\section*{The thin-layer assumption in the peak drain field of a floating-gate cell}

\textbf{Problem.} An n-channel floating-gate cell of gate length $L$ is built on a fully depleted silicon film (thickness $t_s$, permittivity $\varepsilon_s$) under a tunnel oxide (thickness $t_{ox}$, permittivity $\varepsilon_{ox}$). The quasi-two-dimensional Poisson equation gives the peak lateral field at the film--oxide interface in the pinched-off region as
\begin{equation}
E_m=\sqrt{E_s^2+\frac{(V_{ds}-V_{dsat})^2}{l^2}},\qquad
l^2=\frac{\varepsilon_s}{\varepsilon_{ox}}\,t_{ox}t_s ,
\label{eq:Em}
\end{equation}
where $E_s$ is the saturation field, $V_{ds}$ the drain voltage and $V_{dsat}$ the channel potential at which the drift velocity saturates. The result assumes thin layers, $t_s^2\ll l^2$ and $t_{ox}^2\ll l^2$.
(a) Show where this assumption enters.
(b) Derive the first correction to $l$.
(c) Find the resulting change of $E_m$ at fixed gate length and bias.
(d) Check (b) against a solution of the two-dimensional equation.
(e) Evaluate the correction for a model cell.

\subsection*{Conventions and premises}

The coordinate $x$ runs from the saturation point, $x=0$, to the drain, $x=\Delta L$; primes denote $d/dx$. The oxide fills $-t_{ox}<y<0$ and the film $0<y<t_s$. The potential of the interface $y=0$, measured from its value at the source, is $V(x)$, and $E=V'$ is the magnitude of the lateral field there.

\begin{enumerate}
\item The film is uniformly doped and fully depleted, and no electric flux enters the buried oxide.
\item The electrons form a sheet at $y=0$ and carry a current per unit width $J$ that is independent of $x$. With mobility $\mu$, their velocity is $\mu E/(1+E/E_s)$ below $E_s$ and $\mu E_s/2$ above it. The gradual-channel approximation holds on the source side, over the length $L_g=L-\Delta L$, and the bias is such that $\Delta L>0$.
\item The floating gate, with charge $Q_{fg}$ and total capacitance $C_T$, is an equipotential at
\begin{equation}
V_{fg}=\alpha_gV_{cg}+\alpha_dV_{ds}+Q_{fg}/C_T ,
\label{eq:fg}
\end{equation}
where $V_{cg}$ is the control-gate voltage and the coupling ratios $\alpha_g$, $\alpha_d$ are constant. The overdrive $V_{ov}=V_{fg}-V_T$ is positive, with a constant threshold $V_T$ referred to the floating gate.
\item The drain fixes $V(\Delta L)=V_{ds}$. The depth profile there is that of the most slowly varying solution of the field equation. Components of shorter lateral scale, which a prescribed junction shape would add, are set to zero.
\end{enumerate}

\subsection*{(a) Where the assumption enters}

On the source side the electron sheet charge has magnitude $C_{ox}(V_{ov}-V)$, with $C_{ox}=\varepsilon_{ox}/t_{ox}$. Integrating the current equation over $L_g$ gives
\begin{equation}
J\left(L_g+\frac{V_{dsat}}{E_s}\right)=\mu C_{ox}\left(V_{ov}V_{dsat}-\tfrac12V_{dsat}^2\right).
\end{equation}
At the saturation point $J=C_{ox}(V_{ov}-V_{dsat})\mu E_s/2$. Eliminating $J$,
\begin{equation}
V_{dsat}=\frac{E_sL_gV_{ov}}{E_sL_g+V_{ov}} .
\label{eq:Vdsat}
\end{equation}

In the pinched-off region the current and the velocity are constant, so the sheet charge is constant too. Subtract from the potential the $x$-independent solution that contains this charge, the dopant charge and the gate potential; its interface value is $V_{dsat}$. The remainder $u(x,y)$ obeys Laplace's equation in both layers. It vanishes on the floating gate, has $\partial_yu=0$ at $y=t_s$, and has $u$ and $\varepsilon\,\partial_yu$ continuous at $y=0$. Its interface value is $U(x)=V(x)-V_{dsat}$.

Integrating Laplace's equation across the film and using these conditions gives
\begin{equation}
\varepsilon_st_s\,\bar u''=\varepsilon_{ox}\,\partial_yu\big|_{y=0^-},
\label{eq:gauss}
\end{equation}
where $\bar u$ is the average of $u$ over the film thickness.

The thin-layer assumption enters here, once on each side. On the left it replaces $\bar u$ by $U$, making the lateral field uniform across the film. On the right it makes $u$ linear across the oxide, so that $\partial_yu=U/t_{ox}$. Equation~\eqref{eq:gauss} then becomes $l^2U''=U$. With $U(0)=0$ and $U'(0)=E_s$,
\begin{equation}
U=E_sl\sinh\frac{x}{l},\qquad E=E_s\cosh\frac{x}{l}.
\label{eq:sol}
\end{equation}
The field rises towards the drain, where $U=V_{ds}-V_{dsat}$. The identity $\cosh^2-\sinh^2=1$ then gives Eq.~\eqref{eq:Em}.

\subsection*{(b) First correction to the length}

Insert the thin-layer profiles on the right of $\partial_y^2u=-\partial_x^2u$ and integrate twice in $y$, keeping the interface value $U$ and the outer boundary conditions. With $s=y+t_{ox}$,
\begin{align}
u&=U+U''\left(t_sy-\tfrac12y^2\right) &&\text{in the film},\\
u&=U\frac{s}{t_{ox}}+U''\,\frac{s\,(t_{ox}^2-s^2)}{6t_{ox}} &&\text{in the oxide}.
\end{align}
The two quantities needed in Eq.~\eqref{eq:gauss} are therefore
\begin{equation}
\bar u=U+\frac{t_s^2}{3}U'',\qquad
\partial_yu\big|_{y=0^-}=\frac{U}{t_{ox}}-\frac{t_{ox}}{3}U'' ,
\end{equation}
and the flux balance reads
\begin{equation}
l^2\left(U''+\frac{t_s^2}{3}U''''\right)=U-\frac{t_{ox}^2}{3}U'' .
\end{equation}
The fourth derivative stands in a term that is already of first order. For the slow solution of premise 4 it may be replaced by its zeroth-order value $U''/l^2$. The result is $l_1^2U''=U$, with
\begin{equation}
l_1^2=l^2+\frac{t_s^2+t_{ox}^2}{3}=l^2(1+\delta),\qquad
\delta=\frac{\varepsilon_{ox}}{3\varepsilon_s}\left(\frac{t_s}{t_{ox}}+\frac{t_{ox}}{t_s}\right).
\label{eq:l1}
\end{equation}
The conditions at $x=0$ are unchanged, so Eqs.~\eqref{eq:Em} and \eqref{eq:sol} keep their form with $l_1$ in place of $l$.

The parameter $\delta$ depends on the thicknesses through their ratio. Thinning both layers by a common factor shortens $l$ but leaves $\delta$ unchanged. Its least value, reached at $t_s=t_{ox}$, is $2\varepsilon_{ox}/(3\varepsilon_s)$.

\subsection*{(c) First correction to the peak field}

A change of the length also moves the saturation point, and hence changes $L_g$ and $V_{dsat}$. For a general length $\ell$, put $z=\Delta L/\ell$. Then
\begin{equation}
V_{ds}=V_{dsat}\big|_{L_g=L-\ell z}+E_s\ell\sinh z,\qquad E_m=E_s\cosh z .
\label{eq:z}
\end{equation}
Equation~\eqref{eq:Vdsat} gives $dV_{dsat}/dL_g=gE_s$, where $g=(1-V_{dsat}/V_{ov})^2$ lies between 0 and 1. By Eq.~\eqref{eq:fg}, $V_{ov}$ is fixed at fixed bias and stored charge. Differentiating the first of Eqs.~\eqref{eq:z},
\begin{equation}
(\cosh z-g)\,dz=-(\sinh z-gz)\,\frac{d\ell}{\ell}.
\end{equation}
Now $dE_m/E_m=\tanh z\,dz$, and Eq.~\eqref{eq:l1} gives $d\ell/\ell=\delta/2$ to first order. Hence
\begin{equation}
\frac{\Delta E_m}{E_m}=-\frac{S\,\delta}{2},\qquad
S=\tanh z\;\frac{\sinh z-gz}{\cosh z-g},
\label{eq:dE}
\end{equation}
with $z$ and $g$ evaluated at $\ell=l$. Since $\sinh z>gz$ and $\cosh z>g$, the factor $S$ is positive. Under premises 1--4 and to first order in $\delta$, the thin-layer formula therefore overestimates the peak lateral field at the interface.

\subsection*{(d) Two-dimensional check}

The functions
\begin{equation}
u=\frac{E_s}{k}\sinh kx\times
\begin{cases}
\cos k(t_s-y)/\cos kt_s & \text{in the film},\\
\sin ks/\sin kt_{ox} & \text{in the oxide}
\end{cases}
\end{equation}
satisfy Laplace's equation and both outer boundary conditions, and they agree at $y=0$. Continuity of $\varepsilon\,\partial_yu$ requires
\begin{equation}
\tan kt_s\,\tan kt_{ox}=\frac{\varepsilon_{ox}}{\varepsilon_s}.
\label{eq:mode}
\end{equation}
The slow solution belongs to the smallest positive root, $k=1/\lambda$. Its interface potential has the form of Eq.~\eqref{eq:sol}, so Eq.~\eqref{eq:Em} holds with $\lambda$ in place of $l$, without an expansion in the thicknesses.

Using $\tan a\tan b=ab\,[1+(a^2+b^2)/3+\dots]$ in Eq.~\eqref{eq:mode} gives
\begin{equation}
\lambda^2=l^2\left[1+\frac{t_s^2+t_{ox}^2}{3\lambda^2}+\dots\right].
\end{equation}
Setting $\lambda=l$ inside the bracket reproduces Eq.~\eqref{eq:l1}.

\subsection*{(e) Size of the correction}

The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute). The other parameters are assumed for a model cell: an oxide dielectric constant of 3.9, $t_s=10$ nm, $t_{ox}=8$ nm, $L=200$ nm, $E_s=0.005$ V/nm, $\alpha_g=0.6$, $\alpha_d=0.1$ and $V_T=1$ V. The results below are those of this model.

At $V_{cg}=8$ V and $V_{ds}=3.5$ V, with an uncharged floating gate, Eq.~\eqref{eq:fg} gives $V_{fg}=5.15$ V, so $V_{ov}=4.15$ V. Solving Eq.~\eqref{eq:z} for each of the three lengths gives:

\begin{center}
\begin{tabular}{lcccc}
\hline
Length used & $\ell$ (nm) & $\Delta L$ (nm) & $V_{dsat}$ (V) & $E_m$ (V/nm)\\
\hline
Thin layers, $l$ & 15.49 & 67.0 & 0.573 & 0.1890\\
First correction, $l_1$ & 17.17 & 72.6 & 0.552 & 0.1718\\
Two-dimensional, $\lambda$ & 17.12 & 72.5 & 0.553 & 0.1722\\
\hline
\end{tabular}
\end{center}

Here $\delta=0.228$, against a least possible value of 0.222 for these permittivities. The first row has $z=4.33$ and $g=0.743$, so $S=0.933$, and the linear formula \eqref{eq:dE} predicts a reduction of $E_m$ by 10.6\%.

Using $l_1$ in Eq.~\eqref{eq:z} without linearising, which differs from Eq.~\eqref{eq:dE} at second order in $\delta$, gives a reduction of 9.1\%. The two-dimensional slow solution gives 8.9\%. Dropping the thin-layer assumption thus lowers the peak interface field of the model cell by about a tenth, and replacing $l$ by $l_1$ reproduces the two-dimensional value to 0.22\%.

The reduction of $E_m$ is smallest near $t_s=t_{ox}$, where $\delta$ has its minimum, and grows for both thinner and thicker films, as the plot against $t_s$ shows for $t_{ox}=8$ nm, $L=200$ nm, $V_{cg}=8$ V and $V_{ds}=3.5$ V. The result with $l_1$ stays close to the two-dimensional one over the whole range. The linear formula \eqref{eq:dE} overestimates the reduction, the more so the larger $\delta$ is.

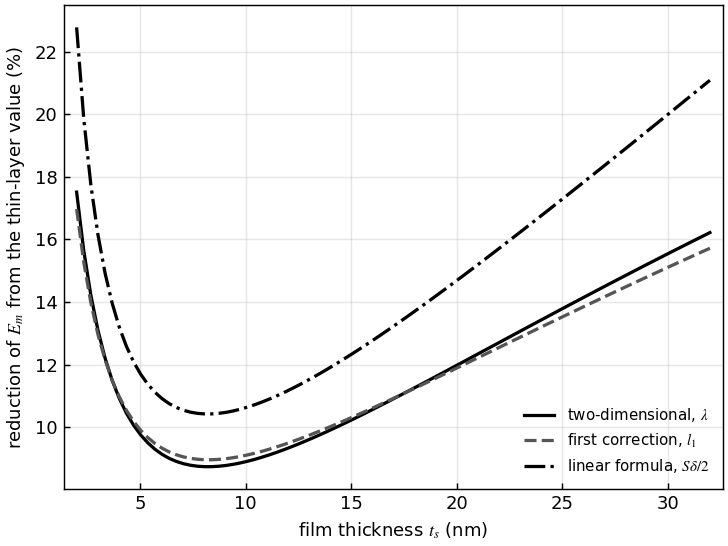

